# Tolman length from bulk compressibilities

## Problem

A spherical liquid drop of equimolar radius $R$ is in equilibrium with its vapour in a one-component fluid at fixed temperature $T$.

(a) Relate the pressure difference between the two phases to the surface tension $\gamma(R)$.

(b) Expand the chemical potential in the curvature $1/R$ and express the Tolman length $\delta$ through the isothermal compressibilities of the bulk phases.

(c) State which terms must be dropped to obtain the estimate $\delta\approx-\gamma\kappa_l$.

(d) Evaluate every term for a symmetric double-well model and show that $\delta=0$.

(e) Give numbers for one set of model parameters.

## Premises and conventions

1. Subscripts $l$ and $v$ denote bulk liquid and bulk vapour, both taken at the temperature $T$ and the chemical potential $\mu$ of the drop. Their pressures are $p_l(\mu)$ and $p_v(\mu)$.
2. At a flat interface the phases coexist at $\mu_0$, with common pressure $p_0$. The symbols $\rho_l$, $\rho_v$ (number densities), $\kappa_l$, $\kappa_v$ (isothermal compressibilities) and $\gamma$ (tension), written without an argument, are values at this coexistence. Further, $\Delta\rho=\rho_l-\rho_v>0$ and $\gamma>0$.
3. The drop sits in a fixed volume $V$, and contributions of the outer wall are excluded. With $V_l=4\pi R^3/3$ and $V_v=V-V_l$, the tension is defined by the grand potential
$$\Omega=-p_lV_l-p_vV_v+4\pi R^2\gamma(R).$$
4. The radius is equimolar, so the particle number has no surface excess:
$$N=\rho_l(\mu)V_l+\rho_v(\mu)V_v .$$
5. For large $R$ the following expansions hold and may be differentiated term by term:
$$\mu=\mu_0+\frac{\mu_1}{R}+\frac{\mu_2}{R^2}+\dots,\qquad \gamma(R)=\gamma\left(1-\frac{2\delta}{R}+\dots\right).$$
The second expansion defines $\delta$ and its sign: a positive $\delta$ lowers the tension of a large drop.

## (a) Pressure difference

Move along the family of equilibrium drops by changing $\mu$ at fixed $T$ and $V$. The equilibrium profile makes the grand potential functional stationary, so a change of profile contributes nothing to first order. The explicit dependence on $\mu$ remains, and it gives
$$d\Omega=-N\,d\mu .$$

Differentiate the expression in premise 3. At fixed $T$ the Gibbs–Duhem relation gives $dp_l=\rho_l(\mu)\,d\mu$ and $dp_v=\rho_v(\mu)\,d\mu$. The volumes change by $dV_l=4\pi R^2dR=-dV_v$. Therefore
$$d\Omega=-\left[\rho_l(\mu)V_l+\rho_v(\mu)V_v\right]d\mu-(p_l-p_v)\,4\pi R^2dR+8\pi R\,\gamma(R)\,dR+4\pi R^2\,d\gamma(R).$$

By premise 4 the square bracket equals $N$, so the first term cancels against $-N\,d\mu$. Division of the rest by $4\pi R^2dR$ gives
$$\boxed{\,p_l-p_v=\frac{2\gamma(R)}{R}+\frac{d\gamma(R)}{dR}\,}\tag{1}$$

The derivative is taken along the family of real equilibrium drops. The equimolar choice makes this possible, because any other choice would leave an adsorption term proportional to $d\mu$.

## (b) Expansion in the curvature

**Right-hand side of (1).** From premise 5,
$$\frac{2\gamma(R)}{R}=\frac{2\gamma}{R}-\frac{4\gamma\delta}{R^2}+\dots,\qquad \frac{d\gamma(R)}{dR}=\frac{2\gamma\delta}{R^2}+\dots$$
The sum is
$$p_l-p_v=\frac{2\gamma}{R}-\frac{2\gamma\delta}{R^2}+\dots\tag{2}$$

**Left-hand side of (1).** The first derivative of each bulk pressure is $(\partial p/\partial\mu)_T=\rho$. The second follows from the definition $\kappa=\rho^{-1}(\partial\rho/\partial p)_T$ and the chain rule:
$$\left(\frac{\partial^2p}{\partial\mu^2}\right)_T=\left(\frac{\partial\rho}{\partial\mu}\right)_T=\left(\frac{\partial\rho}{\partial p}\right)_T\left(\frac{\partial p}{\partial\mu}\right)_T=(\rho\kappa)\,\rho=\rho^2\kappa .$$

Both pressures equal $p_0$ at $\mu_0$. A Taylor expansion to second order in $\mu-\mu_0$ then gives
$$p_l-p_v=\Delta\rho\,(\mu-\mu_0)+\tfrac12\left(\rho_l^2\kappa_l-\rho_v^2\kappa_v\right)(\mu-\mu_0)^2+\dots$$

Insert the expansion of $\mu$. To second order $(\mu-\mu_0)^2=\mu_1^2/R^2$, so
$$p_l-p_v=\frac{\Delta\rho\,\mu_1}{R}+\frac{1}{R^2}\left[\Delta\rho\,\mu_2+\tfrac12\left(\rho_l^2\kappa_l-\rho_v^2\kappa_v\right)\mu_1^2\right]+\dots\tag{3}$$

**Comparison of (2) and (3).** The terms in $1/R$ give
$$\mu_1=\frac{2\gamma}{\Delta\rho}.\tag{4}$$
The terms in $1/R^2$ give
$$-2\gamma\delta=\Delta\rho\,\mu_2+\tfrac12\left(\rho_l^2\kappa_l-\rho_v^2\kappa_v\right)\frac{4\gamma^2}{(\Delta\rho)^2}.$$
Division by $-2\gamma$ yields the result:
$$\boxed{\,\delta=-\frac{\gamma\left(\rho_l^2\kappa_l-\rho_v^2\kappa_v\right)}{(\Delta\rho)^2}-\frac{\mu_2\,\Delta\rho}{2\gamma}\,}\tag{5}$$

The first term contains the flat tension and bulk properties at coexistence. The second contains $\mu_2$, which (1) does not fix by itself.

## (c) The single-phase estimate

Three replacements turn (5) into a one-phase formula:

- drop the term with $\mu_2$;
- drop $\rho_v^2\kappa_v$ against $\rho_l^2\kappa_l$;
- replace $\Delta\rho$ by $\rho_l$.

The factors $\rho_l^2$ then cancel, leaving
$$\delta_{\rm est}=-\gamma\kappa_l .\tag{6}$$
Since $\gamma$ and $\kappa_l$ are positive, this estimate is negative. The three replacements are assumptions, and part (d) tests them in a model where each term can be found.

## (d) Symmetric double-well model

### Definition and bulk properties

Let $a=\Delta\rho/2$ and $\bar\rho=(\rho_l+\rho_v)/2$, and write $\rho=\bar\rho+a\varphi$. Coexisting liquid has $\varphi=1$ and coexisting vapour has $\varphi=-1$. The model is the square-gradient functional
$$\Omega=\int\left[\frac K2|\nabla\varphi|^2+W(\varphi)-p_0-(\mu-\mu_0)(\bar\rho+a\varphi)\right]dV,\qquad W(\varphi)=w(1-\varphi^2)^2,$$
with constants $K>0$ and $w>0$. Define $h=a(\mu-\mu_0)$.

A uniform phase satisfies $W'(\varphi)=h$. The curvature of the well is $W''(\varphi)=4w(3\varphi^2-1)$, which equals $8w$ at both $\varphi=1$ and $\varphi=-1$. Hence $d\varphi/dh=1/(8w)$ in either phase at coexistence, and
$$\rho_l^2\kappa_l=\rho_v^2\kappa_v=\left(\frac{\partial\rho}{\partial\mu}\right)_T=\frac{a^2}{8w}.\tag{7}$$
The compressibilities themselves differ when the densities differ, but the products $\rho^2\kappa$ are equal. The first term of (5) therefore vanishes.

### Flat interface

Let $z$ increase from liquid to vapour. Stationarity at $h=0$ requires $K\varphi_0''=W'(\varphi_0)$. Multiplication by $\varphi_0'$ and integration from the bulk, where $W$ and $\varphi_0'$ vanish, gives $K\varphi_0'^2/2=W(\varphi_0)$. The decreasing solution centred at $z=0$ is
$$\varphi_0=-\tanh\frac z\ell,\qquad \varphi_0'=-\frac{1-\varphi_0^2}{\ell},\qquad \ell=\sqrt{\frac{K}{2w}} .$$

The excess energy density is $K\varphi_0'^2/2+W(\varphi_0)=K\varphi_0'^2$. With $K=2w\ell^2$ the tension is
$$\gamma=K\int_{-\infty}^{\infty}\varphi_0'^2\,dz=2w\ell\int_{-1}^{1}(1-\varphi^2)\,d\varphi=\frac{8w\ell}{3}.\tag{8}$$

### Drop: first order

Set $r=R_0+z$, with $R_0$ the centre of the leading profile, and expand
$$\varphi=\varphi_0+\frac{\varphi_1}{R_0}+\frac{\varphi_2}{R_0^2}+\dots,\qquad h=\frac{h_1}{R_0}+\frac{h_2}{R_0^2}+\dots$$
with bounded $\varphi_1$ and $\varphi_2$. The stationarity condition for a sphere is
$$K\left(\varphi''+\frac{2}{R_0+z}\varphi'\right)=W'(\varphi)-h,\qquad \frac{2}{R_0+z}=\frac{2}{R_0}-\frac{2z}{R_0^2}+\dots$$

At order $1/R_0$,
$$K\left(\varphi_1''+2\varphi_0'\right)=W''(\varphi_0)\varphi_1-h_1 .$$
Try a constant, $\varphi_1=C$. Using $W''(\varphi_0)=8w-12w(1-\varphi_0^2)$ and $K\varphi_0'=-2w\ell(1-\varphi_0^2)$, the equation becomes
$$-4w\ell(1-\varphi_0^2)=8wC-h_1-12wC(1-\varphi_0^2).$$
It holds for every $z$ if
$$C=\frac{\ell}{3},\qquad h_1=\frac{8w\ell}{3}=\gamma .\tag{9}$$
Since $\mu_1=h_1/a=2\gamma/\Delta\rho$, this agrees with (4). A multiple of $\varphi_0'$ could be added to $\varphi_1$, but it would shift the centre of the profile; it is zero by the choice of $R_0$.

### Drop: second order

Because $\varphi_1'=0$, the terms in $1/R_0^2$ are
$$K\left(\varphi_2''-2z\varphi_0'\right)=W''(\varphi_0)\varphi_2+\tfrac12W'''(\varphi_0)C^2-h_2 .$$
Multiply by $\varphi_0'$ and integrate over $z$. The function $\varphi_0'$ decays exponentially, so extending the lower limit from $-R_0$ to $-\infty$ changes no power of $1/R_0$, and boundary terms vanish. Two integrations by parts give
$$\int\varphi_0'\left[K\varphi_2''-W''(\varphi_0)\varphi_2\right]dz=\int\varphi_2\left[K\varphi_0'''-W''(\varphi_0)\varphi_0'\right]dz=0,$$
since the last bracket is the derivative of the flat-profile equation. Since $\varphi_0$ falls from $1$ to $-1$ across the interface, what remains is
$$-K\int z\,\varphi_0'^2\,dz=\frac{C^2}{4}\left[W''(-1)-W''(1)\right]+h_2 .$$
The integrand on the left is odd, so the left side is zero. The bracket on the right is zero because the wells have equal curvature. Hence $h_2=0$.

### Change to the equimolar radius

Let $s(z)=1$ for $z<0$ and $s(z)=-1$ for $z>0$. Relative to bulk phases separated at $R_0$, the excess of $\varphi$ is, apart from the factor $4\pi$,
$$R_0^2\int(\varphi_0-s)\,dz+2R_0\int z(\varphi_0-s)\,dz+\dots$$
The constant $C$ is also present in the bulk phases and drops out. The first integral vanishes because $\varphi_0-s$ is odd, so the excess is of order $R_0$. Moving the dividing surface from $R_0$ to $R$ changes it by an amount of order $R_0^2(R-R_0)$. Therefore $R-R_0$ is of order $1/R_0$, and replacing $R_0$ by $R$ in $h_1/R_0$ alters $h$ at order $1/R^3$. It follows that
$$\mu_2=\frac{h_2}{a}=0 .$$

Both terms of (5) vanish, so
$$\boxed{\,\delta=0\,}$$

### Direct check from the tension

The tension can also be found without (5). To order $1/R$, the excess grand potential per area is
$$\gamma(R)=\int K\varphi_0'^2\,dz+\frac1R\int\left[2zK\varphi_0'^2+C\,W'(\varphi_0)-h_1(\varphi_0-s)\right]dz+\dots$$
The first term in the bracket comes from the area factor $(1+z/R)^2$; the other two come from the shift of the profile and the chemical potential. The first and third are odd in $z$. The second integrates to $CK[\varphi_0']_{-\infty}^{\infty}=0$. The shift $R-R_0$ is of order $1/R$ and changes the tension only through the area and the pressure difference, each of which brings a further factor $1/R$, so it adds no term in $1/R$. Thus $\gamma(R)$ has no term in $1/R$, which confirms $\delta=0$.

### What the estimate gives

Equations (7) and (8) give the separate liquid and vapour contributions to (5):
$$-\frac{\gamma\rho_l^2\kappa_l}{(\Delta\rho)^2}=-\frac{\ell}{12},\qquad +\frac{\gamma\rho_v^2\kappa_v}{(\Delta\rho)^2}=+\frac{\ell}{12}.\tag{10}$$
The single-phase estimate (6) becomes
$$\delta_{\rm est}=-\gamma\kappa_l=-\frac{\ell}{3}\,\frac{a^2}{\rho_l^2}\neq0 .\tag{11}$$
Dropping $\mu_2$ does no harm here, since $\mu_2=0$. The error comes from the treatment of the vapour. A small $\rho_v$ does not make $\rho_v^2\kappa_v$ small in this model, because $\kappa_v$ grows as $1/\rho_v^2$ at fixed $a$ and $w$.

## (e) Numerical illustration

Take a model fluid with these assumed parameters: well height $w$ = 1.5 × 10⁷ J/m³, interface length $\ell$ = 0.5 nm, liquid density $\rho_l$ = 20 nm⁻³ and vapour density $\rho_v$ = 1 nm⁻³. The drop has radius $R$ = 10 nm.

**Bulk and interface.** The half-difference of the densities is $a$ = 9.50 nm⁻³. Equation (8) gives $\gamma$ = 0.0200 J/m². Equation (7) gives $\kappa_l$ = 1.88 × 10⁻⁹ Pa⁻¹ and $\kappa_v$ = 7.52 × 10⁻⁷ Pa⁻¹.

**Drop.** Through order $1/R^2$, the chemical potential lies above coexistence by $\mu_1/R$ = 1.31 meV, and the pressure difference is $2\gamma/R$ = 4.00 × 10⁶ Pa.

**Tolman length.**

| Contribution | Value in nm |
|---|---|
| liquid term of (5) | −0.0417 |
| vapour term of (5) | 0.0417 |
| single-phase estimate $-\gamma\kappa_l$ | −0.0376 |

Used in $\gamma(R)=\gamma(1-2\delta/R)$, the single-phase estimate would change the tension of this drop by 0.752 percent. The model's first-order change is zero: the liquid and vapour compressibility terms cancel, and $\mu_2$ vanishes.

The cancellation in (10) and the single-phase estimate (11) are plotted against the vapour density $\rho_v$, with $\rho_l$ = 20 nm⁻³, $\ell$ = 0.5 nm and $w$ = 1.5 × 10⁷ J/m³ held fixed. The liquid and vapour terms stay equal and opposite at every $\rho_v$, so $\delta$ remains zero. The estimate does not improve as the vapour becomes dilute: it moves away from zero and approaches the liquid term alone.

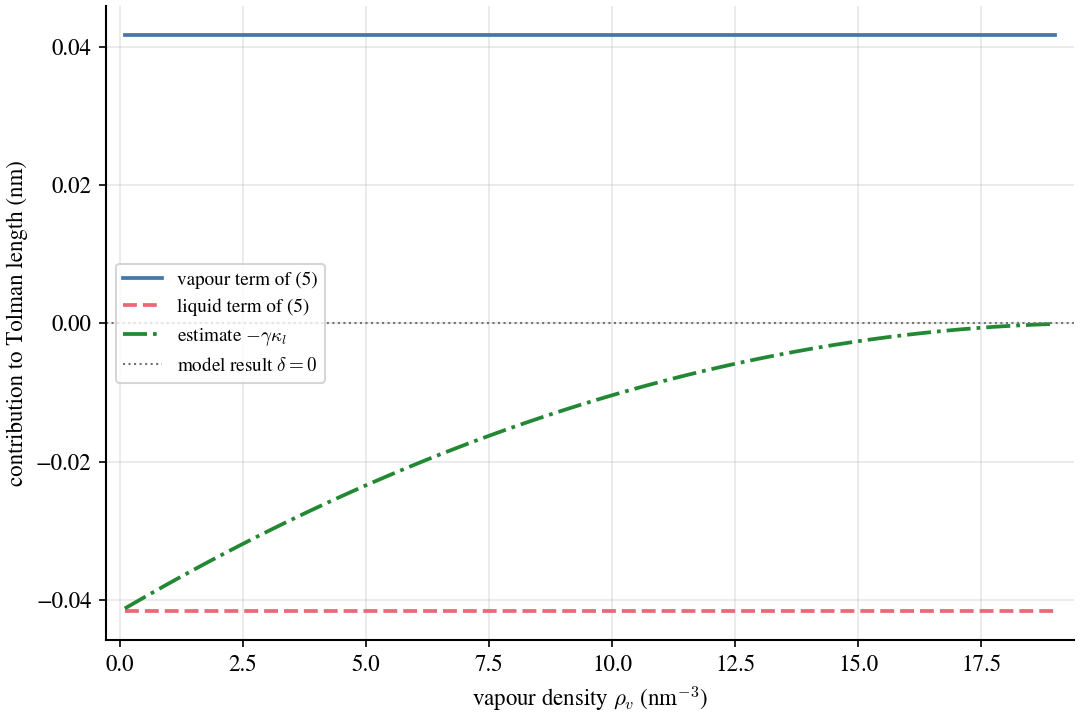

